Dear colleague,

Suppose you photoemit an electron from the bottom of the occupied conduction band of a heavily doped n-type semiconductor layer, and the hole left behind can excite plasmons of energy $\omega_p$ with coupling strength $g$. The cumulant form of the spectrum has a ladder of satellites spaced by $\omega_p$. The Dyson equation with the $G_0W_0$ self-energy has one satellite, at a distance $\sqrt{\omega_p^2+4g^2}$ from the main line. I derive both statements twice, first by following the hole in time and then by counting states.

## Model and conventions

I set $\hbar=1$ and take zero temperature. The photoelectron leaves without further interaction, and the photoemission matrix element is constant across the spectrum. The level has energy $\varepsilon$. While it is filled, the plasmon mode is uncoupled and in its ground state $|0\rangle$. Once it is empty, the mode obeys

$$H=\omega_p b^\dagger b+g(b+b^\dagger),\qquad g>0. \tag{1}$$

If the hole system is left in an eigenstate $|j\rangle$ of energy $E_j$, you record the electron at $\omega=\varepsilon-E_j$, so a larger $E_j$ means a deeper line. The spectrum is

$$A(\omega)=\sum_j|\langle j|0\rangle|^2\,\delta(\omega-\varepsilon+E_j)=\int_{-\infty}^{\infty}\frac{dt}{2\pi}\,e^{i(\varepsilon-\omega)t}D(t),\qquad D(t)=\langle 0|e^{-iHt}|0\rangle. \tag{2}$$

For several independent modes, $H$ is a sum of terms like (1) with energies $\omega_q>0$ and couplings $g_q$. I collect them in $\beta(\nu)=\sum_q g_q^2\,\delta(\nu-\omega_q)$. The $G_0W_0$ self-energy of the hole is

$$\Sigma(\omega)=\sum_q\frac{g_q^2}{\omega-\varepsilon+\omega_q-i0^+},$$

and its imaginary part gives $\beta(\nu)=|\mathrm{Im}\,\Sigma(\varepsilon-\nu)|/\pi$. The variable $\nu$ is thus the energy below the unperturbed level.

The cumulant result to be derived is $D(t)=e^{C(t)}$ with

$$C(t)=\int_0^\infty d\nu\,\beta(\nu)\,\frac{e^{-i\nu t}+i\nu t-1}{\nu^2},\qquad Z=e^{-a},\qquad a=\int_0^\infty d\nu\,\frac{\beta(\nu)}{\nu^2}, \tag{3}$$

where $Z$ is the weight of the line without plasmons. For one mode $a=g^2/\omega_p^2$, and

$$A(\omega)=\sum_{n=0}^{\infty}e^{-a}\frac{a^n}{n!}\,\delta(\omega-\varepsilon-a\omega_p+n\omega_p). \tag{4}$$

The $G_0W_0$ result to be derived for one mode has two lines, at $\omega=\varepsilon-E_\mp$, with weights $W_\mp$:

$$E_\mp=\frac{\omega_p\mp\Omega}{2},\qquad W_\mp=\frac12\left(1\pm\frac{\omega_p}{\Omega}\right),\qquad \Omega=\sqrt{\omega_p^2+4g^2}. \tag{5}$$

The upper signs belong to the main line.

## First derivation: the hole in time

**Cumulant.** Take one mode and $t>0$. In the interaction picture the coupling contains $X(s)=b\,e^{-i\omega_p s}+b^\dagger e^{i\omega_p s}$, and

$$D(t)=\langle 0|\,T\exp\Big(-ig\int_0^t ds\,X(s)\Big)|0\rangle .$$

Here $T$ orders later times to the left. The average of two operators is $\langle T X(s_1)X(s_2)\rangle=e^{-i\omega_p|s_1-s_2|}$. By Wick's theorem for a harmonic mode in its ground state, odd averages vanish and an average of $2m$ operators is a sum over $(2m)!/(2^m m!)$ pairings. After the time integrals each pairing contributes $K^m$, where

$$K=\int_0^t\!ds_1\int_0^t\!ds_2\;e^{-i\omega_p|s_1-s_2|}.$$

The series therefore sums to an exponential:

$$D(t)=\sum_{m=0}^\infty\frac{(-ig)^{2m}}{(2m)!}\,\frac{(2m)!}{2^m m!}\,K^m=e^{-g^2K/2}.$$

The two time orders contribute equally to $K$. With $u$ the time difference,

$$C(t)=-\frac{g^2K}{2}=-g^2\int_0^t du\,(t-u)\,e^{-i\omega_p u}=\frac{g^2}{\omega_p^2}\left(e^{-i\omega_p t}+i\omega_p t-1\right).$$

Independent modes multiply $D$ and add in $C$, which gives the first part of (3). Since $D(-t)=D(t)^*$, the same formula holds for negative times.

To read off the lines, write $\Delta=\int d\nu\,\beta/\nu$ and expand the oscillating part:

$$e^{C(t)}=e^{-a}e^{i\Delta t}\sum_{n=0}^\infty\frac{1}{n!}\left(\int_0^\infty d\nu\,\frac{\beta(\nu)}{\nu^2}e^{-i\nu t}\right)^{n}.$$

The term $n=0$ is a line at $\omega=\varepsilon+\Delta$ of weight $e^{-a}$. The term $n$ lies below it by a sum of $n$ positive plasmon energies. For one mode $\Delta=a\omega_p$, the bracket is $a\,e^{-i\omega_p t}$, and (4) follows.

**Dyson equation.** In $G_0W_0$ the memory kernel is the product of the unperturbed hole amplitude, which is 1 for positive times, and the plasmon factor $g^2e^{-i\omega_p t}$. The resulting amplitude $D_1$ satisfies

$$\frac{dD_1}{dt}=-g^2\int_0^t ds\,e^{-i\omega_p(t-s)}D_1(s),\qquad D_1(0)=1. \tag{6}$$

Differentiating once more removes the integral:

$$\frac{d^2D_1}{dt^2}+i\omega_p\frac{dD_1}{dt}+g^2D_1=0,\qquad \frac{dD_1}{dt}(0)=0.$$

The trial form $e^{-iEt}$ gives $E^2-\omega_pE-g^2=0$, whose roots are $E_\mp$ in (5). The initial conditions require $W_-+W_+=1$ and $E_-W_-+E_+W_+=0$. Hence $W_-=E_+/\Omega$ and $W_+=-E_-/\Omega$, which are the weights in (5).

**Where the two part.** Setting $D_1=1$ on the right of (6) and integrating reproduces $C(t)$, so the two amplitudes agree to order $g^2$. At order $g^4$, Wick's theorem supplies three pairings of four ordered times: sequential, nested and crossed. Iterating (6) supplies the sequential one, in which the first plasmon is absorbed before the second is emitted. The Dyson amplitude thus lacks the two pairings in which two plasmons are present together.

## Second derivation: the states of the hole

**Displaced oscillator.** Define $B=b+g/\omega_p$, which satisfies $[B,B^\dagger]=1$. Completing the square in (1) gives

$$H=\omega_pB^\dagger B-\frac{g^2}{\omega_p}.$$

The eigenstates $|\tilde n\rangle$ have energies $n\omega_p-a\omega_p$, with $n=0,1,2,\dots$ and $a=g^2/\omega_p^2$. These are the line positions in (4).

The weights are squared overlaps $c_n^2$ with $c_n=\langle\tilde n|0\rangle$. Because $b|0\rangle=0$, we have $B|0\rangle=\sqrt a\,|0\rangle$. Multiplying from the left by $\langle\tilde n|$ gives the recursion

$$\sqrt{n+1}\;c_{n+1}=\sqrt a\;c_n,\qquad\text{so}\qquad c_n=c_0\,\frac{a^{n/2}}{\sqrt{n!}}.$$

Normalisation requires $|c_0|^2e^{a}=1$, and the weights are $|c_n|^2=e^{-a}a^n/n!$. This is (4). Its time amplitude is

$$D(t)=\sum_{n=0}^\infty e^{-a}\frac{a^n}{n!}\,e^{-i(n-a)\omega_pt}=\exp\!\left[a\left(e^{-i\omega_pt}+i\omega_pt-1\right)\right].$$

For several modes the overlaps multiply. The line without plasmons then has weight $\prod_q e^{-g_q^2/\omega_q^2}=e^{-a}$, and the exponents add to $C(t)$ in (3).

**Truncated states.** In the energy variable $E=\varepsilon-\omega$, the unperturbed hole has the resolvent $1/E$. Emission of one plasmon shifts its argument to $E-\omega_p$, so the $G_0W_0$ resolvent is

$$R_1(E)=\frac{1}{E-\dfrac{g^2}{E-\omega_p}}.$$

By block inversion, this is the upper left element of $(E-H_1)^{-1}$ with

$$H_1=\begin{pmatrix}0&g\\ g&\omega_p\end{pmatrix}.$$

The matrix $H_1$ is $H$ restricted to the states with no plasmon and one plasmon. Its trace is $\omega_p$ and its determinant is $-g^2$, so its eigenvalues are $E_\mp$ and they differ by $\Omega$. An eigenvector $(v_0,v_1)$ obeys $gv_1=Ev_0$. Its weight on the state without plasmons is therefore $g^2/(g^2+E^2)$, which equals $W_\mp$ once $g^2=-E_-E_+$ is inserted.

**Why the extra line is spurious.** The second root of the Dyson equation is the plasmaron of this model. Its distance from the main line is the bare spacing $\omega_p$ increased by the level repulsion of two states that have been cut off from the rest of the ladder. The eigenvalues of the full $H$ differ by integer multiples of $\omega_p$. For $0<a<3/4$ the distance $\Omega$ lies between $\omega_p$ and $2\omega_p$, so no two states of the hole are separated by it.

The coupling $g/\omega_p$ runs along the horizontal axis of the plot, and the vertical axis gives the distance of each satellite below its own main line in units of $\omega_p$. The cumulant satellites stay at 1 and 2 for every coupling, while the Dyson satellite moves away from the first and crosses the second at $g/\omega_p$ = 0.866, where $a=3/4$.

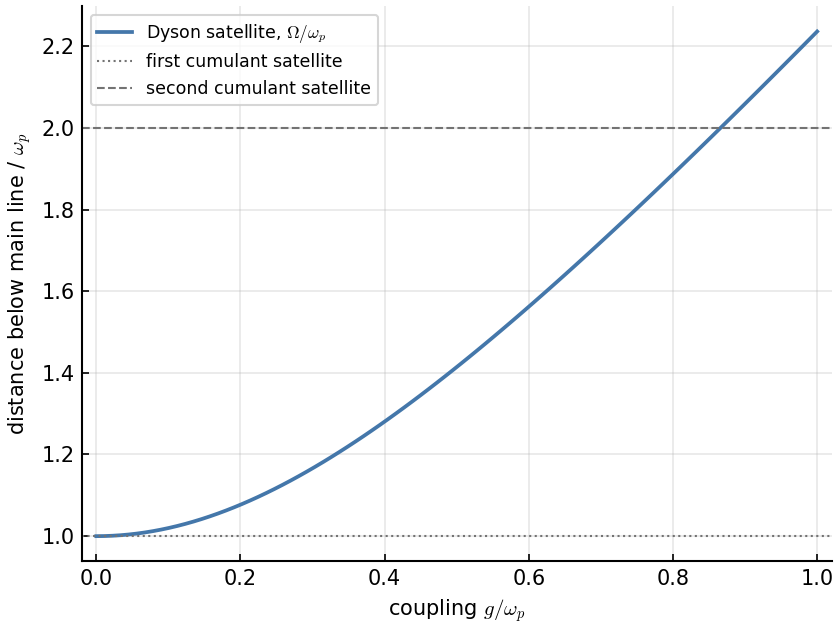

The moments $\langle0|H^k|0\rangle$ show what the single satellite replaces. Each factor of $H$ changes the plasmon number by at most one, so a path from $|0\rangle$ to two plasmons and back needs four factors. The moments $k=0$ to $3$ of $H$ and $H_1$ therefore agree. The fourth is $g^2\omega_p^2+3g^4$ for $H$ and $g^2\omega_p^2+g^4$ for $H_1$. The two $G_0W_0$ lines thus carry the moments of the whole ladder up to the third and fail at the fourth.

## Numbers for a model layer

I assume a plasmon energy of 100 meV and a coupling of 60 meV, which give $a$ = 0.360. The entries follow from (4) and (5).

| Quantity | Cumulant | $G_0W_0$ with Dyson equation |
|---|---|---|
| Main line above $\varepsilon$ (meV) | 36.0 | 28.1 |
| Weight of main line | 0.698 | 0.820 |
| First satellite below main line (meV) | 100 | 156 |
| First satellite relative to main line | 0.360 | 0.219 |
| Weight beyond first satellite | 0.0512 | 0 |

In this model the Dyson equation puts the satellite 56.2 meV too far from the main line and gives the main line too much weight.

You can test the ladder without knowing $g$. If $I_0$, $I_1$ and $I_2$ are the areas of the main line and the first two satellites, (4) requires $2I_0I_2=I_1^2$. The ratio $I_1/I_0$ then gives $a$. By contrast, a satellite at distance $\omega_p$ would force $g=0$ in (5), where the satellite has no weight.

## What each route assumes

Both routes share the premises of the model: zero temperature, undamped harmonic plasmons, coupling linear in $b+b^\dagger$, and no coupling while the level is filled. Both also use one hole energy. In a band, a hole of wavevector $k$ that emits a plasmon of wavevector $q$ changes its own wavevector, and the model sets its energy equal before and after for every $q$ that couples.

The route in time uses Wick's theorem, here for a harmonic mode that starts in its ground state. It needs no eigenstates of $H$ and admits a continuous $\beta(\nu)$, provided the integrals of $\beta/\nu$ and $\beta/\nu^2$ converge. Its Dyson half assumes the unperturbed hole amplitude inside the kernel.

The route by states needs neither time ordering nor Wick's theorem. It assumes that completing the square diagonalises $H$, which the linear coupling ensures, and that the modes are discrete with finite $\sum_q g_q^2/\omega_q^2$. A continuous $\beta$ enters as a limit of closely spaced modes. Its Dyson half assumes at most one plasmon at a time, which is the same restriction that leaves the sequential pairing alone in the route in time.